# Orbital magnetisation of a Chern insulator: limits and scaling

The orbital magnetisation of a two-dimensional insulator changes linearly with chemical potential inside the gap, with slope $Ce/h$. This page derives that slope, then follows a massive Dirac model through its limits. The numbers are for a model of twisted bilayer graphene aligned to hBN at filling 3.

## Conventions and general result

The electron charge is $-e$ with $e>0$. The field $B$ and the magnetisation $M$ (moment per area) point along $+z$, and spin moments are left out. The electrons are independent, in given bands $E$ with cell-periodic states $|u\rangle$. At zero temperature

$$M=\frac{e}{2\hbar}\,\mathrm{Im}\sum_{\rm occ}\int\!\frac{d^2k}{(2\pi)^2}\,\langle\partial_{\mathbf k}u|\times(H+E-2\mu)|\partial_{\mathbf k}u\rangle ,$$

where $\times$ means the $z$ component. Define

$$\Omega=-\mathrm{Im}\langle\partial_{\mathbf k}u|\times|\partial_{\mathbf k}u\rangle,\qquad m=\frac{e}{2\hbar}\mathrm{Im}\langle\partial_{\mathbf k}u|\times(H-E)|\partial_{\mathbf k}u\rangle .$$

Writing $H+E-2\mu=(H-E)+2(E-\mu)$ splits the integrand into the self-rotation moment and a curvature term:

$$m(\mathbf k)+\frac{e}{\hbar}(\mu-E)\,\Omega(\mathbf k).$$

With $\mu$ in a gap the occupied set is fixed. Then, with $C=\frac{1}{2\pi}\sum_{\rm occ}\int d^2k\,\Omega$,

$$\frac{\partial M}{\partial\mu}=\frac{e}{\hbar}\sum_{\rm occ}\int\frac{d^2k}{(2\pi)^2}\Omega=C\frac{e}{h}.$$

The grand potential per area obeys $dG=-S\,dT-n\,d\mu-M\,dB$. Equality of its mixed derivatives gives the Streda relation $(\partial n/\partial B)_\mu=(\partial M/\partial\mu)_B$.

## Model at filling 3

There are four spin-valley flavours, each with a lower and an upper flat band. Filling is counted per moiré cell from the state with all lower bands full. At filling 3, three flavours have both bands full and the fourth has its lower band full. Exchange enters as a fixed energy shift of each flavour.

Each flavour has two massive Dirac cones of equal chirality and equal mass. For the fourth flavour, with energies measured from its midgap,

$$H=\hbar v(k_x\sigma_x+k_y\sigma_y)+\Delta\sigma_z,\qquad E=\pm\varepsilon,\quad \varepsilon=\sqrt{\Delta^2+\hbar^2v^2k^2},\quad \Delta>0 .$$

The gap is $2\Delta$. Momentum integrals run to infinity, and remote bands are left out. Per cone,

$$\Omega_\mp=\pm\frac{\hbar^2v^2\Delta}{2\varepsilon^3},\qquad m_\mp=-\frac{e\hbar v^2\Delta}{2\varepsilon^2},$$

where the lower index sign belongs to the lower band. Inserting these, the $\mu$-independent parts cancel at every $k$, and the full integrand is $(e/\hbar)\mu\,\Omega_\mp$. It has opposite signs in the two bands, so a full flavour contributes zero. Its occupations are held at one at all temperatures used here.

## Dimensional analysis

Take charge, energy, time and length as independent units. $M$ has units of charge per time, and $v$ is the one parameter that contains length. Hence $v$ drops out:

$$M=\frac{e\Delta}{h}\,F\!\left(\frac{\mu}{\Delta},\frac{k_BT}{\Delta}\right).$$

The moment has units of charge × length² / time, so $m=(e\hbar v^2/\Delta)\,g(x)$ with $x=\hbar vk/\Delta$.

## Momentum: small and large $x$

From the expressions above, $m=-\dfrac{e\hbar v^2}{2\Delta}\dfrac{1}{1+x^2}$.

- **Small $x$:** the last factor is $1-x^2+\dots$. Since $\varepsilon\simeq\Delta+\hbar^2k^2v^2/2\Delta$, the edge mass is $m^*=\Delta/v^2$, so $|m|=e\hbar/(2m^*)$ at the edge.
- **Large $x$:** the factor is $x^{-2}-x^{-4}+\dots$. It equals one half at $x=1$.

With $\mu$ in the gap, momenta below $x$ supply this share of the slope $e/h$ of the two cones:

$$s(x)=1-\frac{1}{\sqrt{1+x^2}}\simeq\begin{cases}x^2/2-3x^4/8,&x\ll1\\ 1-1/x+1/(2x^3),&x\gg1.\end{cases}$$

Half the slope is collected at $x=\sqrt3$. As $x\to\infty$, $s\to1$, so $C=1$. The self-rotation part alone, integrated over the same disc, is $-(e\Delta/h)\ln\sqrt{1+x^2}$, which diverges. The curvature term carries the opposite logarithm, and the sum converges.

## Chemical potential at zero temperature

In the gap, $M=(e/h)\mu$. For $\mu>\Delta$ the filled upper states with $\varepsilon<\mu$ cancel the lower-band integrand at the same $k$. What remains is the share beyond $x_F$, with $\sqrt{1+x_F^2}=\mu/\Delta$:

$$M=\frac{e}{h}\mu\,[1-s(x_F)]=\frac{e}{h}\Delta .$$

For $\mu<-\Delta$ the same steps give $-(e/h)\Delta$. The slope therefore drops from $e/h$ to zero at $|\mu|=\Delta$. In the metal the curvature supplies $+(e/h)\Delta/|\mu|$, and the moments at the Fermi line supply the opposite amount.

## Temperature and mass

For independent electrons, $G$ at temperature $T$ is its zero-temperature form averaged over energy with weight $-\partial f/\partial E$, where $f$ is the Fermi function. $M=-\partial G/\partial B$ inherits the average. The zero-temperature slope is a box of height $e/h$ on $[-\Delta,\Delta]$, so

$$\frac{\partial M}{\partial\mu}=\frac{e}{2h}\left[\tanh\frac{\mu+\Delta}{2k_BT}-\tanh\frac{\mu-\Delta}{2k_BT}\right].$$

$M$ is odd in $\mu$, so integration from $\mu=0$ gives

$$M=\frac{e}{h}k_BT\,\ln\frac{\cosh[(\mu+\Delta)/2k_BT]}{\cosh[(\mu-\Delta)/2k_BT]} .$$

This is symmetric under $\mu\leftrightarrow\Delta$, so each limit in $\mu$ has a partner in $\Delta$.

- **Cold, in the gap** ($\Delta-|\mu|\gg k_BT$): $M\simeq\frac{e}{h}\left[\mu-2k_BT\,e^{-\Delta/k_BT}\sinh(\mu/k_BT)\right]$.
- **Cold, in the upper band** ($\mu-\Delta\gg k_BT$): exchange $\mu$ and $\Delta$ in that expression.
- **Hot** ($k_BT\gg\Delta,|\mu|$): $M\simeq\dfrac{e}{h}\dfrac{\mu\Delta}{2k_BT}\left[1-\dfrac{\mu^2+\Delta^2}{12(k_BT)^2}\right]$.

At midgap the slope is $(e/h)\tanh(\Delta/2k_BT)$. The limits $\Delta\to0$ and $T\to0$ do not commute there: taking $T\to0$ first gives $e/h$, taking $\Delta\to0$ first gives zero.

Compared with the zero-temperature magnetisation, which has kinks at $|\mu|=\Delta$, the curves at $k_BT=\Delta/5$, $\Delta/2$ and $\Delta$ are progressively more rounded and less steep at midgap. They show $M$ in units of $e\Delta/h$ against $\mu/\Delta$, with $k_BT/\Delta$ held fixed along each curve.

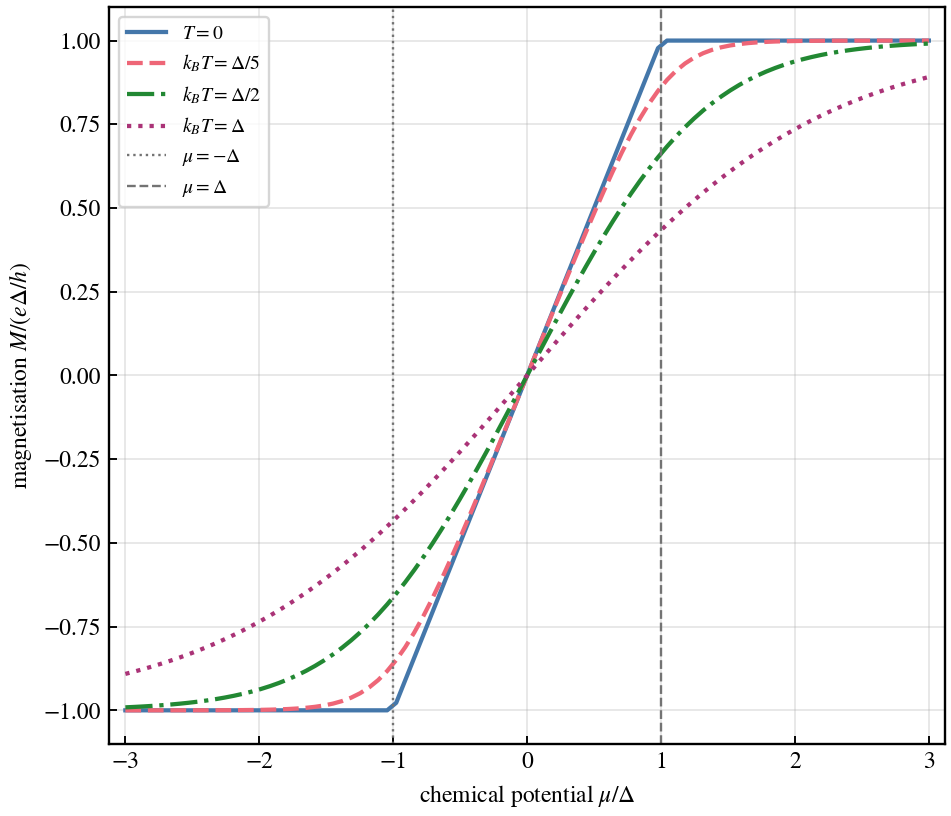

## Crossovers

| Quantity | Small side | Large side | Crossover |
|---|---|---|---|
| moment $m(k)$ | constant | $k^{-2}$ | $\hbar vk=\Delta$ |
| collected slope $s$ | $x^2/2$ | $1-1/x$ | $x=\sqrt3$ (half) |
| $M$ against $\mu>0$, $T=0$ | $(e/h)\mu$ | $(e/h)\Delta$ | $\mu=\Delta$ |
| midgap slope against $T$ | $e/h$ | $(e/h)\Delta/2k_BT$ | $k_BT=\Delta/2$ |

The last crossover is where the two leading forms meet. At the band edge $\mu=\Delta$ the slope is $(e/2h)\tanh(\Delta/k_BT)$.

## Numbers for the model

The assumed parameters are a half-gap $\Delta$ of 3 meV, a velocity $v$ of 10⁵ m/s and a triangular moiré lattice of period 13 nm. All values below are the model's, not the material's.

| Quantity | Value |
|---|---|
| slope $e/h$ | 38.7 nA/meV |
| $M$ at the upper gap edge, $T=0$ | 116 nA |
| the same per moiré cell | 1.83 $\mu_B$ |
| edge mass $m^*$ | 0.0528 $m_e$ |
| edge moment $\lvert m\rvert$ | 19.0 $\mu_B$ |
| crossover momentum $\Delta/\hbar v$ | 0.0456 nm⁻¹ |
| crossover temperature $\Delta/2k_B$ | 17.4 K |

**Thermal deficit.** At 2 K, below the crossover, the midgap slope falls short of $e/h$ by the fraction $2/(1+e^{\Delta/k_BT})$, which is 5.51 × 10⁻⁸. At higher temperatures, in units of $e/h$:

| $T$ (K) | $\tanh(\Delta/2k_BT)$ | $1-2e^{-\Delta/k_BT}$ | $\Delta/2k_BT$ |
|---|---|---|---|
| 5 | 0.998 | 0.998 | 3.48 |
| 20 | 0.702 | 0.649 | 0.870 |
| 60 | 0.282 | −0.120 | 0.290 |

**Streda line.** With $\mu$ in the gap at $T=0$ and cell area $A$, the filling to first order in field is $nA=3+eBA/h$. At 1 T the added density is 2.42 × 10¹⁰ cm⁻², and the filling is 3.035.

**Zone size.** Two equal discs with the total area of the moiré Brillouin zone have radius $q=\sqrt{2\pi/A}$, here 0.207 nm⁻¹. They collect a share 0.785 of the slope. The untruncated cones place the remaining 0.215 outside these discs. An isolated lattice band with $C=1$ must hold its whole curvature integral within the zone, so its curvature profile differs from that of the cones.